# The parallel-replica theorem and its speed-up: comments in the margin

**The statement.** Let a system in a state $A$ escape after an exponentially distributed time, with total rate $k$, through channels $j$ whose probabilities $p_j$ do not depend on that time. Run $N$ independent copies (replicas) until the first of them escapes. Then:

- the first escape has rate $Nk$;
- the time $\theta$ summed over all replicas has the density $k e^{-k\theta}$;
- the branching ratios are unchanged: the channel is $j$ with probability $p_j$, independently of $\theta$.

Let each event cost an additional mean time $\tau_c$ for dephasing and correlation, of which a part $\tau_s$ advances the physical clock. The speed-up over a single trajectory is then

$$S=\frac{N(1+k\tau_s)}{1+Nk\tau_c},\tag{1}$$

which reduces to $N/(1+Nk\tau_c)$ for $k\tau_s\ll1$.

## 1. Beside "a system in a state": the premises

- **P1.** The dynamics is a time-homogeneous Markov process, such as Langevin dynamics in a fixed potential. The state $A$ is a region in the space of its variables. The exit time $t_e$ is the first time at which the trajectory leaves $A$, and $0<t_e<\infty$ with probability one. The boundary of $A$ is divided into channels, and $J$ labels the one that is crossed.
- **P2.** There is a quasi-stationary density $\rho_*$ in $A$. This means that if trajectories start from $\rho_*$, those that have not left by time $t$ are again distributed as $\rho_*$, for every $t$.
- **P3.** The replicas start from independent draws from $\rho_*$ and are driven by independent noise.
- **P4.** Each replica has its own processor, and exits are detected at once. Wall time, the elapsed computing time, is measured in units such that one processor advances a trajectory by one unit of physical time per unit of wall time.

Comment 4 relaxes P4, comment 6 shows how P3 is approached, and comment 9 admits a potential that changes with time.

## 2. Beside "exponentially distributed": a consequence of P1 and P2

Let $Q(t)=\Pr(t_e>t)$ be the survival probability for a start from $\rho_*$. To survive until $t+t'$, a trajectory must first survive until $t$. By P2 it is then distributed as $\rho_*$, and by P1 its future does not depend on how it got there. Hence

$$Q(t+t')=Q(t)\,Q(t').$$

The function $Q$ cannot vanish at a finite time, because $Q(t)=Q(t/n)^n$ and $Q(t/n)\to1$ as $n\to\infty$. So $h=-\ln Q$ is finite and additive, which gives $h(mt/n)=(m/n)\,h(t)$ for positive integers $m$ and $n$. Since $h$ is also non-decreasing, the proportionality extends from rational to all positive factors. Therefore $Q(t)=e^{-kt}$, and $k>0$ because the trajectory leaves with probability one.

The same argument applies to the channel. Define $p_j=\Pr(J=j)$ for a start from $\rho_*$. A survivor at time $t$ is statistically a fresh start, so

$$\Pr(t_e>t,\;J=j)=e^{-kt}\,p_j .$$

The probability factorises: exit time and exit channel are independent. The negative time derivative is the joint density of one trajectory,

$$f_j(t)=k_j\,e^{-kt},\qquad k_j=p_jk,\qquad \sum_jk_j=k.\tag{2}$$

This is the law that the replicas have to reproduce. Its rate $k$ counts first exits from $A$, including those followed by a prompt return. Such recrossings are dealt with in comment 7.

## 3. Beside "the first escape has rate $Nk$": the proof

Consider the event that replica $i$ leaves through channel $j$ between $t$ and $t+dt$ while the other $N-1$ replicas are still in $A$. By P3 the probabilities multiply, and the event has probability

$$k_je^{-kt}\,dt\;\bigl(e^{-kt}\bigr)^{N-1}=k_je^{-Nkt}\,dt .$$

Two independent times with continuous densities coincide with probability zero, so the events for different $i$ exclude one another and may be added. The joint density of the first exit time $t_{\min}$ and its channel is

$$f_j^{(N)}(t)=Nk_j\,e^{-Nkt}.\tag{3}$$

Summing over $j$ gives $Nk\,e^{-Nkt}$. The first escape thus has rate $Nk$ and mean waiting time $1/(Nk)$.

At that moment each replica has run for $t_{\min}$, so the summed time is $\theta=Nt_{\min}$. A density transforms with the Jacobian, here $dt/d\theta=1/N$, which cancels the prefactor in (3):

$$\frac1N\,f_j^{(N)}\!\left(\frac{\theta}{N}\right)=k_j\,e^{-k\theta}.\tag{4}$$

This is the function (2). Summing over $j$ gives $k\,e^{-k\theta}$, and integrating over $\theta$ gives the branching ratio $k_j/k=p_j$. The product form shows that the channel is independent of $\theta$, which completes the three claims.

Nothing in the proof restricts how finely the boundary is divided. The exit point of the escaping replica therefore has the same distribution as that of a single trajectory, and this replica can be continued from where it left.

## 4. Beside "summed over all replicas": which times to add

**Unequal processors.** Let replica $i$ have advanced by $t_i(w)$ at wall time $w$. Assume that these clocks start at zero, are continuous, piecewise differentiable and non-decreasing, and do not depend on the trajectories. Assume also that their sum $\theta(w)=\sum_it_i(w)$ grows without bound.

All replicas survive until $w$ with probability $\prod_ie^{-kt_i}=e^{-k\theta}$. Given that, replica $i$ leaves through $j$ during $dw$ with probability $k_j\dot t_i\,dw$, where the dot means $d/dw$. Adding over $i$ gives

$$k_j\,e^{-k\theta}\sum_i\dot t_i\,dw=k_j\,e^{-k\theta}\,d\theta ,$$

which is (4) again. Processors may therefore differ in speed, pause or join late. The independence of clocks and trajectories was used when the survival probability of replica $i$ was written as $e^{-kt_i}$.

**Exits reported in blocks.** Let equal processors report at the end of each block of length $\Delta$ whether an exit has occurred. One replica survives one block with probability $q=e^{-k\Delta}$, and several may now leave in the same block. Let $m$ be the first block with an exit, and select the lowest index $i$ among the replicas that left in it. The outcome $(m,i,j)$ has probability

$$q^{N(m-1)}\,q^{\,i-1}(1-q)\,p_j=q^{\,n-1}(1-q)\,p_j,\qquad n=N(m-1)+i .$$

Each positive integer $n$ corresponds to one pair $(m,i)$. The right side is the probability that a single trajectory leaves through $j$ in its $n$-th block, so the time to credit is $n\Delta$, with mean $\Delta/(1-q)$. Crediting all $Nm$ computed blocks would give the mean $N\Delta/(1-q^N)$. Expanding both means for $Nk\Delta\ll1$ shows that this overcounts by $(N-1)\Delta/2$ per event.

## 5. Beside "the density $k e^{-k\theta}$": only the exponential law is reproduced for all $N$

For an arbitrary survival function $Q$, the summed time of $N$ equal, independent replicas has the survival function $Q(\theta/N)^N$. Suppose that this equals $Q(\theta)$ for every $N$ and $\theta$. Then $h=-\ln Q$ obeys $h(\theta)=Nh(\theta/N)$, and the argument of comment 2 makes $h$ linear. No other law is reproduced for all $N$.

In the following example, unequal rates make the exit time non-exponential and also make the channel depend on it. Let $A$ consist of two basins that do not communicate, each occupied with probability $1/2$. Basin $j$ empties through channel $j$ at rate $\kappa_j$, so that

$$Q(t)=\tfrac12\left(e^{-\kappa_1t}+e^{-\kappa_2t}\right).$$

A single trajectory has branching ratios $1/2$ and mean exit time $(\kappa_1+\kappa_2)/(2\kappa_1\kappa_2)$. For the replicas, $\ln Q(\theta/N)=-\bar\kappa\theta/N+O(N^{-2})$ with $\bar\kappa=(\kappa_1+\kappa_2)/2$. The joint density of summed time and channel therefore tends, as $N\to\infty$, to

$$\tfrac12\kappa_j\,e^{-\kappa_j\theta/N}\,Q(\theta/N)^{N-1}\;\longrightarrow\;\tfrac12\kappa_j\,e^{-\bar\kappa\theta}.$$

The branching ratios become $\kappa_j/(\kappa_1+\kappa_2)$, and the mean time becomes $1/\bar\kappa$. The latter is the true mean multiplied by $4\kappa_1\kappa_2/(\kappa_1+\kappa_2)^2$, a factor below one for unequal rates. Many replicas sample the initial slope of $Q$, and so favour the faster basin.

## 6. Beside "dephasing": how long it must last

For this comment take overdamped diffusion in a smooth potential, with $A$ bounded, connected and smoothly bordered. The Fokker–Planck operator with an absorbing boundary is then similar to a self-adjoint operator. It has discrete decay rates $0<\lambda_1<\lambda_2\le\dots$ and a lowest eigenfunction $\varphi_1$ that is positive inside $A$. The density of the survivors is

$$\rho(x,t)=\sum_nc_n\,\varphi_n(x)\,e^{-\lambda_nt}.$$

The first term decays without changing shape. Normalised, $\varphi_1$ is thus the $\rho_*$ of P2, and $k=\lambda_1$. Relative to it, the other terms decay at least as fast as $e^{-gt}$, where $g=\lambda_2-\lambda_1$ is the spectral gap.

To *dephase*, copy one configuration to all processors and run each copy with its own noise for a time $\tau$, restarting any copy that leaves. Given the starting configuration, the resulting replicas are independent. Integrating the expansion over $A$ gives the survival probability from that configuration,

$$Q_0(t)=D\,e^{-kt}\,[1+r(t)],\qquad |r(t)|\le Ce^{-gt}\quad(t\ge t_0),$$

with positive constants $D$, $C$ and $t_0$. A copy that has survived for $\tau\ge t_0$ survives a further time $t$ with probability

$$Q_\tau(t)=\frac{Q_0(\tau+t)}{Q_0(\tau)}=e^{-kt}\,\frac{1+r(\tau+t)}{1+r(\tau)} .$$

Provided $Ce^{-g\tau}<1$, the last fraction differs from one by at most $b=2Ce^{-g\tau}/(1-Ce^{-g\tau})$. The survival function of the summed time contains this fraction to the power $N$, so the binomial theorem gives

$$\left|e^{k\theta}\,Q_\tau(\theta/N)^N-1\right|\le(1+b)^N-1\le e^{Nb}-1.\tag{5}$$

The bound is governed by $Nb$, because every replica contributes its own preparation error. When $Ce^{-g\tau}\le1/2$ we have $b\le4Ce^{-g\tau}$. To keep $Nb$ below a tolerance $\delta<1$ it therefore suffices that

$$\tau\ge\frac1g\ln\frac{4NC}{\delta}.\tag{6}$$

This sufficient dephasing time grows logarithmically with $N$.

## 7. Beside "an additional time": the accounts of one cycle

From here on, dephasing is taken to be long enough for P3 to be adopted. One cycle has three stages.

1. **Dephasing.** Its mean wall time, restarts included, is $\tau_d$. No physical time is credited. Escapes are discarded in this stage, so crediting it would add an interval in which the system cannot leave, contrary to (2).
2. **Parallel search.** By (3) its mean wall time is $1/(Nk)$, and by (4) the mean physical time is $1/k$.
3. **Correlation.** The escaping replica continues alone until it has stayed in one state for a prescribed time. Recrossings and rapid further jumps are generated by the unmodified dynamics. By the expansion in comment 6, the final conditional density approaches the quasi-stationary density of that state as the prescribed time grows. The mean duration $\tau_s$ of this serial stage counts both as wall time and as physical time.

The overhead is $\tau_c=\tau_d+\tau_s$. Define the speed-up as the total physical time divided by the total wall time of a long run; by P4 a single ordinary trajectory has the value one. Assume that successive cycles are independent and identically distributed, with finite means. Divide both totals by the number of cycles and apply the law of large numbers to each. The speed-up then tends to the ratio of the two means:

$$S=\frac{1/k+\tau_s}{1/(Nk)+\tau_c}.\tag{7}$$

Multiplying numerator and denominator by $Nk$ gives (1), which can be written as

$$S=(1+k\tau_s)\,S_0,\qquad S_0=\frac{N}{1+Nk\tau_c}.$$

The short form $S_0$ leaves out the physical time gained in the correlation stage, and $(S-S_0)/S_0=k\tau_s$. For $N=1$ and $\tau_d=0$ the procedure is an ordinary trajectory, and (1) duly gives $S=1$.

## 8. Beside "speed-up": what the formula implies

**Break-even.** Subtracting one from (1) gives

$$S-1=\frac{N(1-k\tau_d)-1}{1+Nk\tau_c}.$$

There is a gain when $N(1-k\tau_d)>1$. If dephasing takes as long as the mean escape time, no number of replicas yields one.

**Saturation.** At fixed overhead, $1/S_0=1/N+k\tau_c$. The speed-up is close to $N$ while $Nk\tau_c\ll1$, and it rises towards the ceiling $(1+k\tau_s)/(k\tau_c)$. Half the ceiling is reached at $N=1/(k\tau_c)$, where the parallel search takes as much wall time as the overhead.

**An optimum.** Following (6), let the overhead be $\tau_c=\tau_0+(\ln N)/g$, with $\tau_0$ and $\tau_s$ fixed, and treat $N$ as continuous. The denominator of (7) has the derivative $-1/(N^2k)+1/(gN)$, which changes from negative to positive at $N=g/k$. The best number of replicas is then the ratio of the escape time $1/k$ to the relaxation time $1/g$.

## 9. Beside "rate $k$": when the system is driven

In sliding, a support moves as $X=X_0+vt$, and the rates depend on its position. Replace time-homogeneity by a quasi-static premise.

- **P5.** A trajectory still in $A$ leaves through channel $j$ at the rate $k_j(X)$ that belongs to the support frozen at its present position.

For a total rate that increases with $X$, define a length $\ell$ by $1/\ell=d\ln k/dX$. We adopt P5 under the condition that $\ln k$ changes by much less than one during a relaxation time $1/g$.

The survival probability obeys $dQ/dt=-k(X)\,Q$, so a single trajectory has the joint density

$$f_j(t)=k_j(X_0+vt)\exp\left[-\int_0^tk(X_0+vt')\,dt'\right].\tag{8}$$

Let the support of every replica move at a speed $v'$. As in comment 3, the first exit has the density

$$Nk_j(X_0+v't)\exp\left[-N\int_0^tk(X_0+v't')\,dt'\right].$$

Substituting $\theta=Nt$ and $\theta'=Nt'$, with the Jacobian $1/N$, turns this into

$$k_j\!\left(X_0+\frac{v'\theta}{N}\right)\exp\left[-\int_0^\theta k\!\left(X_0+\frac{v'\theta'}{N}\right)d\theta'\right].$$

This is (8) at the speed $v'/N$. To represent sliding at $v$, each replica must be driven at $v'=Nv$; replicas driven at $v$ would represent sliding at $v/N$. The condition attached to P5 then applies at the faster speed:

$$\varepsilon=\frac{Nv}{g\ell}\ll1.\tag{9}$$

By (8), the support position at escape has the density $(k/v)\exp(-\int k\,dX/v)$. Its logarithmic derivative is $1/\ell-k/v$, so the most probable slip position $X_*$ satisfies

$$k(X_*)=\frac{v}{\ell(X_*)}.\tag{10}$$

For the cost, hold the support fixed during dephasing and move it at $v$ during correlation. Suppose that one slip occurs per lattice period $a$. The physical time per cycle then averages to $a/v$, of which $a/v-\tau_s$ is spent in the parallel search. The accounts of comment 7 give

$$S=\frac{a/v}{(a/v-\tau_s)/N+\tau_c}=\frac{N}{1+(v/a)(N\tau_c-\tau_s)}.\tag{11}$$

For $v\tau_s/a\ll1$ this is $S_0$ with $k$ replaced by the slip frequency $v/a$.

## 10. Illustration: a Pt tip in stick-slip on Au(111)

**Model.** A Pt probe tip slides on an Au(111) contact pad at $v$ = 10⁻⁵ m/s and temperature $T$ = 300 K. Its apex is represented by one overdamped coordinate $x$, with friction coefficient $\gamma$, in the Prandtl–Tomlinson potential

$$V(x,X)=-\frac{U_0}{2}\cos\frac{2\pi x}{a}+\frac K2\,(x-X)^2 .$$

The following parameters are assumed, so the results are those of the model:

- period $a$ = 0.3 nm and corrugation $U_0$ = 1 eV;
- friction coefficient $\gamma$ = 10⁻¹⁰ kg/s;
- contact radius $r_c$ = 0.5 nm and holder stiffness $K_h$ = 10 N/m;
- overheads $\tau_d$ = 0.5 ns and $\tau_s$ = 0.5 ns.

**Stiffness.** The compiled room-temperature elastic constants $C_{11}$, $C_{12}$, $C_{44}$ (Blaschke) are 346.7, 250.7, 76.5 GPa for Pt and 192.44, 162.98, 42 GPa for Au. Treat each metal as an isotropic half-space with the Voigt averages

$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad B=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3B-2G}{6B+2G}$$

for shear modulus, bulk modulus and Poisson ratio. Mindlin's lateral stiffness of a circular contact without interfacial slip is

$$K_t=8r_c\left[\frac{2-\nu_{\rm Pt}}{G_{\rm Pt}}+\frac{2-\nu_{\rm Au}}{G_{\rm Au}}\right]^{-1},$$

which gives 52.9 N/m. In series with the holder, $K=(1/K_h+1/K_t)^{-1}$ = 8.41 N/m.

**Wells and barrier.** Put $u=2\pi x/a$, $\xi=2\pi X/a$ and $\eta=2\pi^2U_0/(Ka^2)$ = 4.18. Stationary points obey $\xi=u+\eta\sin u$ and have the curvature $V''=K(1+\eta\cos u)$. The well that lies at $x=0$ for $X=0$ disappears when its curvature vanishes, at

$$X_c=\frac a{2\pi}\left[\arccos(-1/\eta)+\sqrt{\eta^2-1}\right],$$

which is 0.280 nm. Since $a/2<X_c<a$, at most two wells coexist. A slip is counted when the apex reaches the bottom of the other well.

Write the minimum as $u=s-d$ and the barrier top as $u=s+d$. The difference and the mean of their two stationarity conditions give

$$\cos s=-\frac{d}{\eta\sin d},\qquad \xi=s+\eta\sin s\cos d,$$

with $0<s<\pi$. Inserting these into the difference of the two potential values gives the barrier

$$\Delta V=U_0\sin s\,(\sin d-d\cos d).$$

Define the model's slip rate by Kramers' formula for overdamped motion over a high barrier,

$$k=\frac{\sqrt{V''_{\rm min}\,|V''_{\rm top}|}}{2\pi\gamma}\,e^{-\Delta V/k_BT}.$$

Both $k$ and $X$ are now explicit functions of $d$. Solving (10) gives $X_*$ = 0.198 nm, where $\Delta V$ = 0.261 eV, or 10.1 times $k_BT$. There $\ell$ = 0.00547 nm, the rate is $k(X_*)$ = 1.83 × 10⁶ s⁻¹, and the spring force $K(X-x)$ at the minimum is 1.31 nN.

**One slip per period.** The probability of a forward slip before $X=a/2$ is at most $H=\int k\,dX/v$, integrated from the appearance of the second well at $X=a-X_c$ to $a/2$. The symmetry $V(a-x,a-X)=V(x,X)$ gives the same bound for a backward slip after $a/2$. If neither occurs, the period contains a single forward slip. The premise of (11) thus holds in a given period with a failure probability of at most $2H$ = 5.8 × 10⁻⁵.

**Speed-up.** As the gap, assume the smaller of $V''_{\rm min}/\gamma$ and $|V''_{\rm top}|/\gamma$ at $X_*$. This gives $1/g$ = 4.01 ps and $g\tau_d$ = 125. The physical time per slip is $a/v$ = 3.00 × 10⁻⁵ s, and the overhead is $\tau_c$ = 1 ns. Equations (11) and (9), the latter evaluated at $X_*$, give:

| $N$ | wall time per slip (ns) | $S$ | $S/N$ | $\varepsilon$ |
|---|---|---|---|---|
| 100 | 301 | 99.7 | 0.997 | 7.3 × 10⁻⁴ |
| 1000 | 31.0 | 968 | 0.968 | 0.0073 |
| 10000 | 4.00 | 7500 | 0.750 | 0.073 |

In all three rows $\varepsilon$ is below one tenth. The ceiling of (11) at this overhead is $a/(v\tau_c)$ = 30000.

The rate that sets the cost of sliding is the slip frequency $v/a$. By (10), the instantaneous rate $k(X_*)$ is larger by the factor $a/\ell$ = 54.8. Inserted into (1), it would give a speed-up of 519 for 10000 replicas, the value for escapes repeated with the support frozen at $X_*$. In sliding, the replicas also share the long sticking phase that precedes each slip, and the same 10000 replicas reach $S$ = 7500.

Sliding and escape with the support frozen at $X_*$ are compared in the figure, which plots both speed-ups against $N$ beside the ideal $S=N$, at $v$ = 10⁻⁵ m/s, $\tau_c$ = 1 ns and $\tau_s$ = 0.5 ns. Both follow the ideal line for few replicas, but the frozen case levels off near 548, while the sliding curve goes on rising towards its ceiling of 30000. The vertical line at $N$ = 1.4 × 10⁴ marks where $\varepsilon$ reaches one tenth, so the quasi-static condition (9) begins to limit the number of replicas before that ceiling is approached.

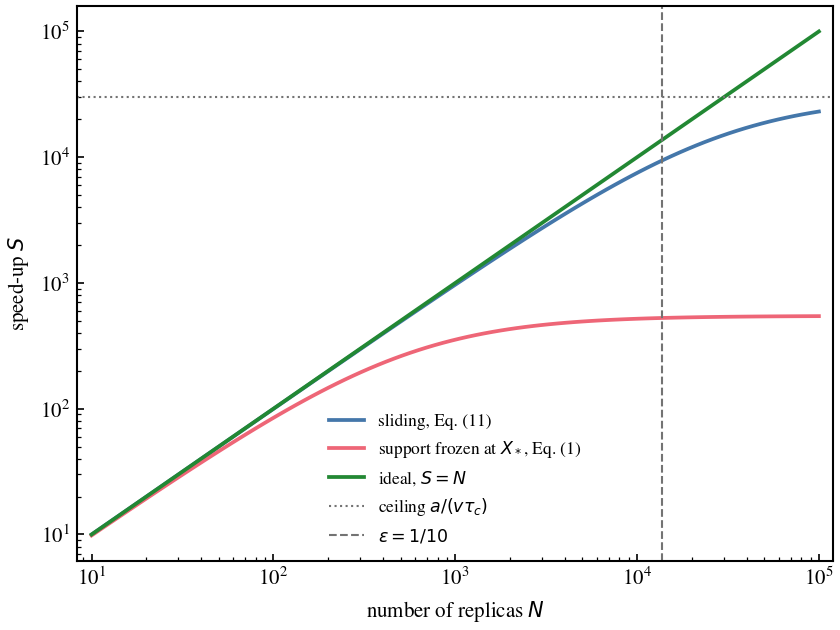

